**Student:** In a transfer-doped diamond channel, each surface acceptor supplies one hole. Why should the sheet conductance be nearly fixed? Doubling the acceptors doubles the carriers.

**Lecturer:** It also doubles the charged scatterers. Model the (111) channel as a sheet of zero thickness at zero temperature, with one occupied heavy-hole subband: isotropic, parabolic, spin-degenerate, of mass $m$. The holes have charge $q>0$ and areal density $p$. Contact doping means that the fixed unit charges, $N$ per area at uncorrelated positions, lie in that same plane. Assume linear Thomas–Fermi screening, Born scattering rates, Boltzmann transport and no other scattering. In SI units, with hole energies counted positive from the subband edge,

$$D=\frac{m}{\pi\hbar^2},\qquad p=DE_F,\qquad k_F=\sqrt{2\pi p},\qquad v_F=\frac{\hbar k_F}{m},$$

where the density of states $D$ includes both spins.

**Student:** But the Coulomb potential contains the permittivity. That can't just disappear.

**Lecturer:** Let $\varepsilon$ be the mean permittivity of the two adjoining half-spaces. At wavenumber $K$, an acceptor gives a hole the bare potential energy $-q^2/(2\varepsilon K)$. The total potential energy $V$ induces a hole density $-DV$, which contributes $-q^2DV/(2\varepsilon K)$. Solving for $V$,

$$V(K)=-\frac{1}{D\,(1+K/\kappa)},\qquad \kappa=\frac{q^2D}{2\varepsilon}.$$

Elastic scattering through an angle $\theta$ transfers $K=2k_F\sin(\theta/2)$. Define $s=2k_F/\kappa$. Strong screening is the limit $s\to0$, where $V=-1/D$ at every angle and $\varepsilon$ drops out.

**Student:** Then show me the conductance with two modes, forward and backward.

**Lecturer:** Two opposite velocities carry current along one line, so they cannot describe an isotropic sheet. Three can. Divide the Fermi circle into three equal sectors and give each one velocity $\mathbf v_j$ of magnitude $v_F$, with angles $2\pi/3$ between them:

$$\sum_j\mathbf v_j=0,\qquad \sum_j\mathbf v_j\mathbf v_j^{\mathsf T}=\tfrac32v_F^2\,\mathbb 1.$$

Each mode has density of states $D/3$. Scattering conserves spin, so $D/6$ of that is available to a given hole. Every jump between modes transfers $K=\sqrt3\,k_F$, and uncorrelated charges add their rates. The golden rule gives the rate from one mode to another:

$$w=\frac{2\pi}{\hbar}N|V|^2\frac D6=\frac{\Gamma}{3\,(1+\sqrt3\,s/2)^2},\qquad \Gamma=\frac{\pi N}{\hbar D}=\frac{\pi^2\hbar N}{m}.$$

**Student:** That rate still contains the mass.

**Lecturer:** Carry it through. A weak field $\mathbf E$ raises the Fermi edge of mode $j$ by an energy $g_j$. In the steady state, driving balances scattering:

$$w\begin{pmatrix}2&-1&-1\\-1&2&-1\\-1&-1&2\end{pmatrix}\begin{pmatrix}g_1\\g_2\\g_3\end{pmatrix}=q\begin{pmatrix}\mathbf E\cdot\mathbf v_1\\\mathbf E\cdot\mathbf v_2\\\mathbf E\cdot\mathbf v_3\end{pmatrix}.$$

The collision matrix, including $w$, has eigenvalue $0$ for a uniform shift, which fixed $p$ excludes, and $3w$ for every vector whose entries sum to zero. The right side is such a vector, so $g_j=q\,\mathbf E\cdot\mathbf v_j/(3w)$. The sheet current is

$$\mathbf J=\frac{qD}{3}\sum_j\mathbf v_jg_j=\frac{q^2Dv_F^2}{6w}\,\mathbf E.$$

Since $Dv_F^2/2=p/m$, the three-mode conductance is $\sigma_3=pq^2/(3wm)$, or

$$\boxed{\sigma_3=\sigma_0\left(1+\frac{\sqrt3}{2}s\right)^2,\qquad \sigma_0=\frac2\pi\,\frac{q^2}{h}\,\frac pN.}$$

The mass cancels in $m\Gamma$ and survives through $s$ alone. If each hole comes from one acceptor and there are no other charges, $p=N$ and $\sigma_0=(2/\pi)q^2/h$, which is 2.47 × 10⁻⁵ S.

**Student:** I suspect that $2/\pi$ belongs to your three directions. A circle has infinitely many.

**Lecturer:** Then keep them all. The scattering rate depends on the angle between the initial and final directions and is even in it. Hence $g=q\tau\,\mathbf E\cdot\mathbf v$ solves the Boltzmann equation, with $1/\tau=\Gamma F(s)$ and

$$F(s)=\frac1{2\pi}\int_0^{2\pi}\frac{(1-\cos\theta)\,d\theta}{[1+s\sin(\theta/2)]^2},\qquad \sigma=\frac{pq^2\tau}{m}=\frac{\sigma_0}{F(s)}.$$

Because $F(0)=1$, the general strong-screening result equals the three-mode one. For scattering independent of angle, the conductance needs just the averages of $\mathbf v$ and $\mathbf v\mathbf v^{\mathsf T}$, and three modes reproduce both.

At finite $s$ the two differ. To first order,

$$\frac{\sigma}{\sigma_0}=1+\frac{16}{3\pi}s,\qquad \frac{\sigma_3}{\sigma_0}=1+\sqrt3\,s,$$

with slopes 1.70 and 1.73. Also, the weight $(1-\cos\theta)/2\pi$ integrates to one and $0\le\sin(\theta/2)\le1$, so

$$\sigma_0\le\sigma\le(1+s)^2\sigma_0.$$

**Student:** That bound is useless unless $s$ is small. Give me numbers.

**Lecturer:** Assume the model parameters $m=0.6\,m_e$ and $\varepsilon=5\,\varepsilon_0$, with all other subbands above the Fermi levels listed. Then $\kappa$ is 4.54 nm$^{-1}$. For $p=N$, against the limit $2/\pi=0.637$:

| $p$ (cm$^{-2}$) | $E_F$ (meV) | $s$ | $\sigma_3$ ($q^2/h$) | $\sigma$ ($q^2/h$) |
|---|---|---|---|---|
| 2.5 × 10¹¹ | 0.997 | 0.0553 | 0.699 | 0.698 |
| 1.0 × 10¹² | 3.99 | 0.111 | 0.764 | 0.761 |
| 4.0 × 10¹² | 16.0 | 0.221 | 0.904 | 0.895 |

A sixteenfold increase in doping raises this model's conductance by 28 percent. The three modes match the full circle within 2 percent in every row.

How far does doping move the conductance from its strong-screening limit? The plot shows $\sigma$ and $\sigma_3$ against $p=N$ at fixed $m=0.6\,m_e$ and $\varepsilon=5\,\varepsilon_0$, together with the bounds $\sigma_0$ and $(1+s)^2\sigma_0$. The two conductances approach $(2/\pi)q^2/h$ at low density and rise almost together as $s\propto\sqrt p$ grows, staying below the upper bound.

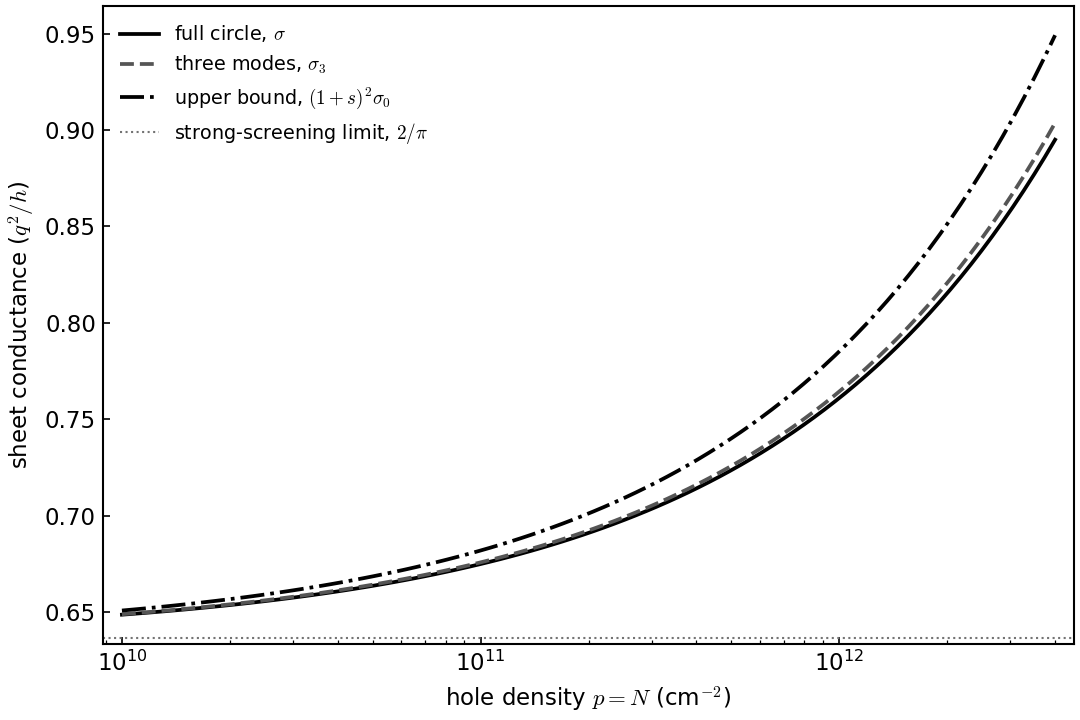

**Student:** Last objection: does strong screening make the scattering weak enough to justify Born rates?

**Lecturer:** No. At $s\to0$ the dimensionless coupling of one charge is $D|V|=1$, and $\hbar\Gamma/E_F=\pi N/p$, which is $\pi$ at $p=N$. Neither is small, so Born rates and Boltzmann transport remain separate premises. Under them, strong screening gives $(2/\pi)(q^2/h)(p/N)$, and one acceptor per hole leaves $(2/\pi)q^2/h$, independent of mass, permittivity and density.